\section*{Appendix: Reflected impedance in the transformer model}

An inductive discharge is treated here as a transformer. A coil of resistance $R_1$ and self-inductance $L_1$ is the primary, and the plasma is a secondary of one turn. The problems below derive the impedance that the plasma adds at the coil terminals, interpret it through power and stored energy, and evaluate it for a nitrogen loop on a ferrite core.

\paragraph{Conventions and premises.} All currents and voltages are sinusoidal with angular frequency $\omega$. A quantity $x(t)$ has the complex peak amplitude $X$ defined by $x(t)=\mathrm{Re}(X e^{j\omega t})$, with $j^2=-1$. An inductance $L$ thus has the impedance $+j\omega L$. The plasma loop has length $\ell$, cross-section $A$ and uniform, constant electron density $n$. Electrons of charge $-e$ and mass $m$ carry its current, which is uniform over the cross-section and the same all along the loop. They lose momentum to the gas at a constant frequency $\nu$. The magnetic circuit is linear and lossless, and the positive directions of the two currents are chosen so that the mutual inductance $M$ is positive.

\subsection*{Problem 1. Electron inertia as an inductance}

The electrons drift along the loop with velocity $v(t)$ in a uniform tangential field $E(t)$. Pressure gradients and magnetic forces along the loop are zero. Show that the plasma behaves as a resistance $R_p$ in series with an inductance $R_p/\nu$, and find $R_p$.

\paragraph{Solution.} The momentum balance of one electron is
\begin{equation}
m\frac{dv}{dt}=-eE-m\nu v .
\label{eq:momentum}
\end{equation}
The loop current is $i_2=-enAv$. Multiplying Eq.~(\ref{eq:momentum}) by $-enA/m$ turns it into an equation for this current,
\begin{equation}
\frac{di_2}{dt}=\frac{ne^2A}{m}E-\nu i_2 .
\end{equation}
Solving for $E$ and multiplying by $\ell$ gives the voltage along the loop,
\begin{equation}
E\ell=R_p i_2+L_p\frac{di_2}{dt},
\label{eq:plasmaelement}
\end{equation}
with
\begin{equation}
R_p=\frac{m\nu\ell}{ne^2A},\qquad
L_p=\frac{m\ell}{ne^2A}=\frac{R_p}{\nu}.
\label{eq:rp}
\end{equation}
The first term is the voltage that balances collisional friction. The second accelerates the electrons, so $L_p$ is an inertial inductance. It contains no magnetic flux and adds to the geometric inductance of the loop. The ratio of inertial reactance to resistance is $\omega L_p/R_p=\omega/\nu$, which does not depend on density or on the dimensions of the loop.

\subsection*{Problem 2. The current induced in the plasma}

The plasma loop has geometric inductance $L_2$, defined by the magnetic flux that its own current sends through it. Find the amplitude $I_2$ of the plasma current when the coil carries the amplitude $I_1$.

\paragraph{Solution.} The flux through the plasma loop is $L_2i_2+Mi_1$. Faraday's law sets the voltage along the loop equal to minus the rate of change of this flux:
\begin{equation}
E\ell=-L_2\frac{di_2}{dt}-M\frac{di_1}{dt}.
\end{equation}
Inserting Eq.~(\ref{eq:plasmaelement}) and collecting the terms in $i_2$ yields
\begin{equation}
R_pi_2+L\frac{di_2}{dt}=-M\frac{di_1}{dt},
\qquad L=L_2+\frac{R_p}{\nu}.
\label{eq:looptime}
\end{equation}
For complex amplitudes each time derivative becomes a factor $j\omega$, so
\begin{equation}
I_2=-\frac{j\omega M}{R_p+j\omega L}\,I_1 .
\label{eq:currentratio}
\end{equation}
Its magnitude follows from the modulus of the denominator:
\begin{equation}
|I_2|=\frac{\omega M}{\sqrt{D}}\,|I_1|,
\qquad D=R_p^2+\omega^2\left(L_2+\frac{R_p}{\nu}\right)^2 .
\label{eq:magnitude}
\end{equation}

\subsection*{Problem 3. The impedance at the coil terminals}

Find the resistance $\Delta R$ and the inductance $\Delta L$ that the plasma adds to the coil. Determine their signs, and show that the total inductance at the terminals stays positive.

\paragraph{Solution.} The coil links the flux $L_1i_1+Mi_2$. Its terminal voltage is the sum of the resistive drop and the rate of change of this flux, or in amplitudes
\begin{equation}
V_1=(R_1+j\omega L_1)I_1+j\omega M I_2 .
\end{equation}
Equation~(\ref{eq:currentratio}) eliminates $I_2$. Since $(j\omega M)(-j\omega M)=\omega^2M^2$, the terminal impedance is
\begin{equation}
Z=\frac{V_1}{I_1}=R_1+j\omega L_1+\frac{\omega^2M^2}{R_p+j\omega L}.
\label{eq:terminal}
\end{equation}
Multiplying numerator and denominator of the last term by $R_p-j\omega L$ separates it into real and imaginary parts:
\begin{equation}
\frac{\omega^2M^2}{R_p+j\omega L}
=\frac{\omega^2M^2R_p}{D}-j\omega\,\frac{\omega^2M^2L}{D}.
\end{equation}
Comparison with $Z=R_1+\Delta R+j\omega(L_1+\Delta L)$ gives
\begin{equation}
\Delta R=\frac{\omega^2M^2R_p}{D},\qquad
\Delta L=-\frac{\omega^2M^2\left(L_2+R_p/\nu\right)}{D}.
\label{eq:reflected}
\end{equation}
The plasma therefore raises the resistance of the coil and lowers its inductance.

For the bound, note that $D>\omega^2L^2$ and $L>L_2$, so that
\begin{equation}
|\Delta L|<\frac{M^2}{L}<\frac{M^2}{L_2}.
\end{equation}
The magnetic energy $\frac12L_1i_1^2+Mi_1i_2+\frac12L_2i_2^2$ cannot be negative for any pair of currents, which requires $M^2\le L_1L_2$. It follows that
\begin{equation}
L_1+\Delta L>L_1-\frac{M^2}{L_2}\ge 0 .
\label{eq:bound}
\end{equation}

\subsection*{Problem 4. Power and stored energy}

Show that $\Delta R$ accounts for the power dissipated in the plasma, and that $L_1+\Delta L$ accounts for the mean stored energy, provided that the kinetic energy of the electron drift is included.

\paragraph{Solution.} Take $I_1$ real and positive, so that $i_1=I_1\cos\omega t$. The real part of Eq.~(\ref{eq:currentratio}) multiplied by $e^{j\omega t}$ is
\begin{equation}
i_2(t)=-\frac{\omega MI_1}{D}\left(\omega L\cos\omega t-R_p\sin\omega t\right).
\label{eq:itwo}
\end{equation}
Over one period $\cos^2\omega t$ and $\sin^2\omega t$ average to $\frac12$, and their cross term averages to zero. The mean power dissipated in the plasma is therefore
\begin{equation}
P=R_p\langle i_2^2\rangle
=\frac12\,\frac{\omega^2M^2R_p}{D}\,I_1^2
=\frac12\,\Delta R\,I_1^2 .
\label{eq:power}
\end{equation}
The coil resistance dissipates $\frac12R_1I_1^2$. The fraction of the terminal power that reaches the plasma is
\begin{equation}
\eta=\frac{\Delta R}{R_1+\Delta R}.
\label{eq:eta}
\end{equation}

The drift of the $nA\ell$ electrons has the kinetic energy
\begin{equation}
nA\ell\,\frac{mv^2}{2}=\frac{m\ell}{2ne^2A}\,i_2^2=\frac12L_pi_2^2 .
\end{equation}
Added to the magnetic energy, it replaces $L_2$ by $L$. The mean of the total is
\begin{equation}
\langle W\rangle=\frac12L_1\langle i_1^2\rangle+M\langle i_1i_2\rangle+\frac12L\langle i_2^2\rangle .
\end{equation}
From Eq.~(\ref{eq:itwo}), $\langle i_1i_2\rangle=-\omega^2MLI_1^2/(2D)$ and $\langle i_2^2\rangle=\omega^2M^2I_1^2/(2D)$. The mutual term thus contributes $-\omega^2M^2LI_1^2/(2D)$, and the last term returns half of that amount with positive sign. The sum is
\begin{equation}
\langle W\rangle=\frac14\left(L_1-\frac{\omega^2M^2L}{D}\right)I_1^2
=\frac14(L_1+\Delta L)I_1^2 .
\end{equation}
The negative sign of $\Delta L$ expresses the reduction of the mean stored energy at a given coil current: the mutual term removes twice what the plasma current stores in $L$.

\subsection*{Problem 5. The density of largest reflected resistance}

The electron density is varied while $\omega$, $\nu$, $M$, $L_2$ and the loop dimensions are held fixed. Find the density $n_*$ at which $\Delta R$ is largest, and the largest value itself.

\paragraph{Solution.} By Eq.~(\ref{eq:rp}), varying $n$ amounts to varying $R_p\propto 1/n$ at fixed $\nu$. The inertial inductance varies with it and must be kept in the derivative. With $a=\omega/\nu$, write $\Delta R=\omega^2M^2/G$, where
\begin{equation}
G=\frac{D}{R_p}=(1+a^2)R_p+2a\omega L_2+\frac{\omega^2L_2^2}{R_p}.
\end{equation}
The derivative
\begin{equation}
\frac{dG}{dR_p}=1+a^2-\frac{\omega^2L_2^2}{R_p^2}
\end{equation}
is negative below and positive above its zero at
\begin{equation}
R_*=\frac{\omega L_2}{\sqrt{1+a^2}} .
\label{eq:rstar}
\end{equation}
There $G$ has its minimum $2\omega L_2(\sqrt{1+a^2}+a)$, and $\Delta R$ has its maximum. Because $(\sqrt{1+a^2}+a)(\sqrt{1+a^2}-a)=1$, the maximum can be written as
\begin{equation}
\Delta R_{\max}=\frac{\omega M^2}{2L_2}\left(\sqrt{1+a^2}-a\right).
\label{eq:rmax}
\end{equation}
Inserting $R_*$ into Eq.~(\ref{eq:rp}) gives the density
\begin{equation}
n_*=\frac{m\ell\sqrt{\nu^2+\omega^2}}{e^2A\,\omega L_2}.
\label{eq:nstar}
\end{equation}
For $n<n_*$ the reflected resistance rises with density, and for $n>n_*$ it falls. By Eq.~(\ref{eq:power}), the power absorbed at fixed coil current follows the same course.

\subsection*{Problem 6. Inductances with a ferrite core}

A closed core is linked $N$ times by the coil and once by the plasma. A net current $i$ through the core window drives the core flux $\Lambda i$. In addition, coil and plasma have leakage inductances $\lambda_1$ and $\lambda_2$, whose fluxes each link their own circuit alone. Find $L_1$, $L_2$ and $M$, and rewrite the terminal impedance as an equivalent circuit on the coil side.

\paragraph{Solution.} The core flux is $\Lambda(Ni_1+i_2)$. The coil links it $N$ times and the plasma once, so the total flux linkages are
\begin{equation}
\psi_1=N\Lambda(Ni_1+i_2)+\lambda_1i_1,\qquad
\psi_2=\Lambda(Ni_1+i_2)+\lambda_2i_2 .
\end{equation}
The coefficients of the currents are the inductances:
\begin{equation}
L_1=N^2\Lambda+\lambda_1,\qquad L_2=\Lambda+\lambda_2,\qquad M=N\Lambda .
\label{eq:core}
\end{equation}
The geometric inductance $L_2$ of the plasma loop thus includes the flux in the ferrite. Define the plasma impedance without the core flux,
\begin{equation}
Z_s=R_p+j\omega\left(\lambda_2+\frac{R_p}{\nu}\right).
\end{equation}
Then $R_p+j\omega L=Z_s+j\omega\Lambda$. The two terms of Eq.~(\ref{eq:terminal}) that contain the core flux combine to
\begin{equation}
j\omega N^2\Lambda+\frac{\omega^2N^2\Lambda^2}{Z_s+j\omega\Lambda}
=\frac{j\omega N^2\Lambda\,Z_s}{Z_s+j\omega\Lambda},
\end{equation}
because the terms in $\omega^2\Lambda^2$ cancel over the common denominator. The terminal impedance becomes
\begin{equation}
Z=R_1+j\omega\lambda_1+\left(\frac{1}{j\omega N^2\Lambda}+\frac{1}{N^2Z_s}\right)^{-1}.
\label{eq:parallel}
\end{equation}
The coil sees the magnetizing inductance $N^2\Lambda$ in parallel with the plasma impedance multiplied by $N^2$. As $\Lambda\to\infty$ at fixed leakage, the parallel branch drops out and $\Delta R\to N^2R_p$.

\subsection*{Problem 7. A ferrite-coupled nitrogen loop at 400 kHz}

A model plasma loop in nitrogen has length $\ell=$ 0.6 m and cross-section $A=$ 12 cm$^2$. The gas pressure is 100 Pa. The coil has $N=$ 4 turns and carries a current of peak amplitude 6 A at 400 kHz. The following parameters are assumed: a gas temperature $T_g=$ 1000 K, a rate coefficient $k_m=$ 10⁻¹³ m$^3$/s for momentum transfer from electrons to nitrogen molecules, an electron density $n=$ 10¹⁸ m$^{-3}$, a core constant $\Lambda=$ 8.0 $\mu$H, leakage inductances $\lambda_1=$ 2.0 $\mu$H and $\lambda_2=$ 0.50 $\mu$H, and a coil resistance $R_1=$ 0.5 $\Omega$. Find the reflected resistance, the change of inductance, the absorbed power and the coil voltage.

\paragraph{Solution.} The ideal-gas law gives the molecular density $n_g=p/(k_BT_g)=$ 7.24 × 10²¹ m$^{-3}$, where $k_B$ is the Boltzmann constant. The collision frequency is
\begin{equation}
\nu=k_mn_g ,
\end{equation}
which equals 7.24 × 10⁸ s$^{-1}$. With $\omega=2\pi f=$ 2.51 × 10⁶ s$^{-1}$, the ratio $\omega/\nu$ is 0.00347. Equations~(\ref{eq:rp}) and (\ref{eq:core}) supply the circuit elements, and Eq.~(\ref{eq:reflected}) supplies the reflected quantities:

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Value \\
\hline
Plasma resistance & $R_p$ & 12.9 $\Omega$ \\
Inertial inductance & $R_p/\nu$ & 17.7 nH \\
Loop inductance with core & $L_2$ & 8.50 $\mu$H \\
Coil inductance & $L_1$ & 130 $\mu$H \\
Mutual inductance & $M$ & 32 $\mu$H \\
Reflected resistance & $\Delta R$ & 133 $\Omega$ \\
Change of inductance & $\Delta L$ & $-$88.4 $\mu$H \\
Terminal inductance & $L_1+\Delta L$ & 41.6 $\mu$H \\
\hline
\end{tabular}
\end{center}

The inertial inductance is less than one hundredth of $L_2$ in this model. The terminal inductance lies above the lower bound $L_1-M^2/L_2=$ 9.53 $\mu$H from Eq.~(\ref{eq:bound}).

Equation~(\ref{eq:magnitude}) gives a plasma current of peak amplitude 19.3 A. The absorbed power from Eq.~(\ref{eq:power}) is $P=$ 2.40 kW, and Eq.~(\ref{eq:eta}) assigns 99.6 percent of the terminal power to the plasma. The peak coil voltage is
\begin{equation}
|V_1|=|I_1|\sqrt{(R_1+\Delta R)^2+\omega^2(L_1+\Delta L)^2},
\end{equation}
which equals 1020 V.

The reflected resistance is 0.648 times the value $N^2R_p$ reached for $\Lambda\to\infty$. The difference arises from the finite magnetizing inductance and the leakage of the plasma loop, both contained in Eq.~(\ref{eq:parallel}).

Equation~(\ref{eq:nstar}) places the maximum of the reflected resistance at $n_*=$ 6.02 × 10¹⁷ m$^{-3}$, where Eq.~(\ref{eq:rmax}) gives $\Delta R_{\max}=$ 151 $\Omega$. The assumed density exceeds $n_*$, so a further rise in density lowers $\Delta R$. Doubling $n$ at fixed $\nu$ halves both $R_p$ and $R_p/\nu$, and Eq.~(\ref{eq:reflected}) then gives $\Delta R=$ 83.4 $\Omega$. At the same coil current the absorbed power drops to 1.50 kW. These values are results of the model with its assumed parameters.

The plot below shows $\Delta R$ as a function of the electron density at 400 kHz, with the collision frequency, the inductances and the loop dimensions held at the values of this problem. The reflected resistance rises up to $n_*$ and falls beyond it, and the assumed density lies on the falling side.

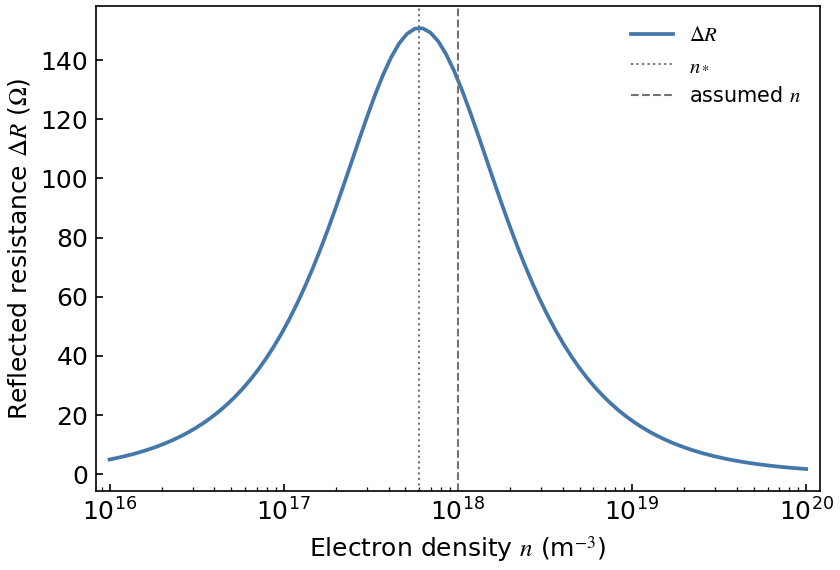

